Comments on the contact resistivity extracted when the layer under the contact has been modified

Conventions for all comments. Two equal metal contacts of width W and length d lie on a conducting layer of the same width W, separated by a gap L measured from edge to edge. The layer has sheet resistance R_sh in the gap and R_sk under the metal. The contact resistivity ρ_c is the voltage across the metal–layer interface divided by the current density through it. The coordinate x starts at the gap-side edge of the contact and runs under the metal to x = d. I(x) is the current in the layer, positive toward increasing x. V(x) is the potential of the layer minus that of the metal. I₀ = I(0) is the current that enters.

1. At the line “the contact is a distributed resistor”

The premises are these. The metal is an equipotential. The layer is thin enough to have one potential at each x, and nothing varies across W. R_sh, R_sk and ρ_c are constants, independent of current. The sheet resistance changes abruptly at x = 0. Current passes to the metal through the interface area W·d alone, and the step at the edge of a recess adds no resistance of its own. The recess thus enters the model through R_sk and ρ_c.

A strip of length dx passes the current (V/ρ_c)·W·dx to the metal, and the layer current falls by that amount. Ohm's law in the same strip uses the sheet resistance found there, which is R_sk. Hence

  dI/dx = −W V/ρ_c
  dV/dx = −R_sk I/W.

R_sh appears in neither equation. Differentiating the first and inserting the second gives

  d²I/dx² = I/L_Tk²,  L_Tk = √(ρ_c/R_sk).

The transfer length belongs to the layer under the metal.

2. At the line “no current leaves at the far end”

Beyond x = d the layer has no path that carries net current away, so I(d) = 0. The general solution can be written as

  I(x) = A sinh((d − x)/L_Tk) + B cosh((d − x)/L_Tk).

At x = d this equals B, so B = 0. At x = 0 it must equal I₀, so A = I₀/sinh(d/L_Tk). Therefore

  I(x) = I₀ sinh((d − x)/L_Tk)/sinh(d/L_Tk).

The voltage follows from V = −(ρ_c/W) dI/dx:

  V(x) = [ρ_c I₀/(W L_Tk)] cosh((d − x)/L_Tk)/sinh(d/L_Tk).

Since ρ_c/L_Tk = √(ρ_c R_sk), the contact resistance R_c = V(0)/I₀ is

  R_c = [√(ρ_c R_sk)/W] coth(d/L_Tk).

3. At the words “for a long contact”

Long means the limit d/L_Tk → ∞. With u = d/L_Tk, the identity

  coth u − 1 = 2/(e^(2u) − 1)

shows that the hyperbolic factor tends to 1. The limit is

  R_c = √(ρ_c R_sk)/W = R_sk L_Tk/W.

The length to be compared with d is L_Tk. A comparison with √(ρ_c/R_sh) would test a different condition whenever R_sk ≠ R_sh.

4. At the same formula: a check by power

In the long limit the profiles are I = I₀ e^(−x/L_Tk) and V = I₀ R_c e^(−x/L_Tk). The layer under the metal dissipates

  ∫₀^∞ I² (R_sk/W) dx = I₀² R_sk L_Tk/(2W).

The interface dissipates

  ∫₀^∞ V² (W/ρ_c) dx = I₀² R_c² W L_Tk/(2ρ_c) = I₀² R_sk L_Tk/(2W),

where the last step uses R_c = R_sk L_Tk/W and ρ_c = R_sk L_Tk². The two parts are equal, and their sum is I₀² R_c. This confirms the factor in the contact resistance: the layer and the interface each supply half of it.

5. At the line “plot the total resistance against the gap”

The same current crosses the first contact, the gap and the second contact. The second contact is the mirror image of the first with the current reversed, so its resistance is also R_c. Hence

  R(L) = 2R_c + R_sh L/W.

The slope is R_sh/W and gives the sheet resistance of the gap. The value at L = 0 is 2R_c. A change of R_sk shifts the line vertically and leaves it straight with the same slope. Neither straightness nor slope can therefore reveal that R_sk differs from R_sh.

6. At the line “the intercept on the length axis is twice the transfer length”

Setting R(L) = 0 gives L = −2R_c W/R_sh. For long contacts the magnitude is

  |L₀| = 2L_Tk R_sk/R_sh.

This equals 2L_Tk when R_sk = R_sh, and in no other case.

The extra ratio has a geometric reason. At the contact edge the layer potential and the current are continuous, but the slope of the potential is not: its magnitude is R_sh I₀/W on the gap side and R_sk I₀/W under the metal. Take the edge voltage V(0) = I₀ R_sk L_Tk/W and extend each tangent under the contact until it reaches the metal potential. The inner tangent arrives there after

  V(0)/(R_sk I₀/W) = L_Tk.

The outer tangent arrives after

  V(0)/(R_sh I₀/W) = L_Tk R_sk/R_sh.

Extrapolating R(L) continues the gap's slope, so each contact contributes the second distance. Half the intercept is the length of gap layer whose resistance equals R_c. It is not the decay length of the current under the metal.

Where do the two tangents at the contact edge reach the metal potential? The plot shows V/I₀ against x, with the gap at x < 0 and each tangent held at zero once it arrives there, for the assumed values R_sh = 400 Ω per square, R_sk = 900 Ω per square and ρ_c = 5 × 10⁻⁶ Ω cm² and a contact with W = 100 µm and d = 4 µm. The tangent from under the metal arrives at L_Tk = 0.745 µm, the steeper decay of the layer potential there, while the tangent from the gap side arrives only at 1.68 µm.

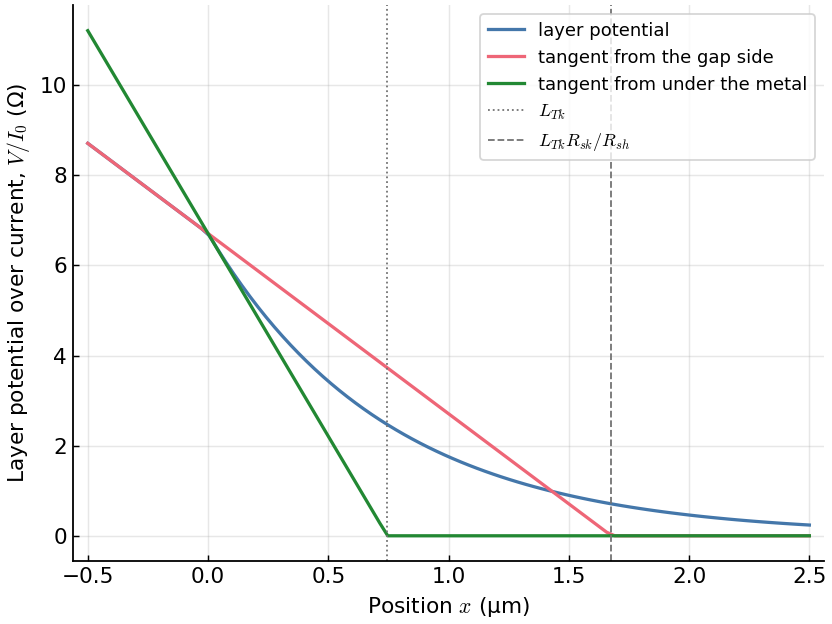

7. At the line “the contact resistivity follows from R_c² W²/R_sh”

This formula comes from the long-contact result with R_sk replaced by R_sh, that is, from R_c = √(ρ_c R_sh)/W solved for ρ_c. Applied to the actual contact, it returns an apparent value

  ρ_app = R_c² W²/R_sh = ρ_c R_sk/R_sh.

The extraction is too high for R_sk > R_sh, too low for R_sk < R_sh, and correct for R_sk = R_sh. The bias is the first power of the ratio because R_c contains √R_sk and is squared.

8. At the suggestion “check the value through the intercept”

Let L_app = |L₀|/2 = L_Tk R_sk/R_sh. Two other routes to the resistivity are in reach:

  R_sh L_app² = R_sh (ρ_c/R_sk)(R_sk/R_sh)² = ρ_c R_sk/R_sh
  R_c W L_app = (R_sk L_Tk)(L_Tk R_sk/R_sh) = ρ_c R_sk/R_sh.

Both repeat the biased value. They must, because L_app = R_c W/R_sh is built from the same slope and the same intercept. Their agreement checks arithmetic and leaves the premise R_sk = R_sh untested.

Three lengths have to be kept apart: L_Tk, L_app and √(ρ_c/R_sh). The product L_Tk L_app equals ρ_c/R_sh, so the third length is the geometric mean of the other two.

9. At the question “can a better fit remove the bias?”

For long contacts, R(L) contains ρ_c and R_sk through their product alone. Multiply ρ_c by any positive number s and divide R_sk by s: every R(L) stays the same, while L_Tk is multiplied by s. More gaps or smaller reading errors sharpen the product but cannot separate its factors. A second kind of measurement is needed.

10. At the words “end resistance”

Let a contact of finite length d receive I₀ at x = 0 and return it through its metal. A third contact beyond x = d is connected to an ideal voltmeter and carries no net current. No current then flows in the layer between the two contacts, so that stretch sits at the potential of the layer at x = d. Under the third contact the layer current vanishes at both ends. The equation of comment 1, with the constants that hold there, then gives zero current throughout, and its metal takes the same potential. The voltmeter reads V(d), and

  R_e = V(d)/I₀ = √(ρ_c R_sk)/[W sinh(d/L_Tk)].

Together with the full expression for R_c in comment 2, this gives

  R_c/R_e = cosh(d/L_Tk)
  W²(R_c² − R_e²) = ρ_c R_sk,

the second line because coth²u − 1/sinh²u = 1. Solving in order,

  L_Tk = d/arcosh(R_c/R_e)
  ρ_c = W L_Tk √(R_c² − R_e²)
  R_sk = W √(R_c² − R_e²)/L_Tk.

These formulas hold for every finite d under the stated premises. R_sh enters through the determination of R_c from the line R(L), and nowhere else.

11. At the request “put in numbers”

Take a model of recessed Ti/Al contacts on AlGaN/GaN, in which the conducting layer stands for the channel. The assumed parameters are R_sh = 400 Ω per square in the gap, R_sk = 900 Ω per square under the recess, and ρ_c = 5 × 10⁻⁶ Ω cm². The given dimensions are W = 100 µm and d = 4 µm, with gaps of 5 µm and 20 µm. All results below belong to this model.

The transfer length under the metal is L_Tk = 0.745 µm, so d/L_Tk = 5.37. The model produces these readings:

  R(5 µm) = 33.42 Ω
  R(20 µm) = 93.42 Ω
  R_e = 0.06266 Ω.

The line through the first two readings gives a sheet resistance of 400 Ω per square, a contact resistance R_c = 6.708 Ω and an intercept of magnitude |L₀| = 3.35 µm. Half of that, 1.68 µm, is the apparent transfer length; it exceeds L_Tk by the factor 2.25.

The usual formula returns

  ρ_app = R_c² W²/R_sh = 1.13 × 10⁻⁵ Ω cm²,

which is 2.25 times the ρ_c put into the model. The long-contact prediction for this factor is R_sk/R_sh = 2.25. The finite length multiplies it by coth²(d/L_Tk), a relative increase of 1/sinh²(d/L_Tk) = 8.7 × 10⁻⁵.

Adding the end resistance separates the factors. From R_c/R_e = 107 follow

  L_Tk = 0.745 µm
  ρ_c = 5.00 × 10⁻⁶ Ω cm²
  R_sk = 900 Ω per square.

The assumed parameters are recovered, and the bias is removed.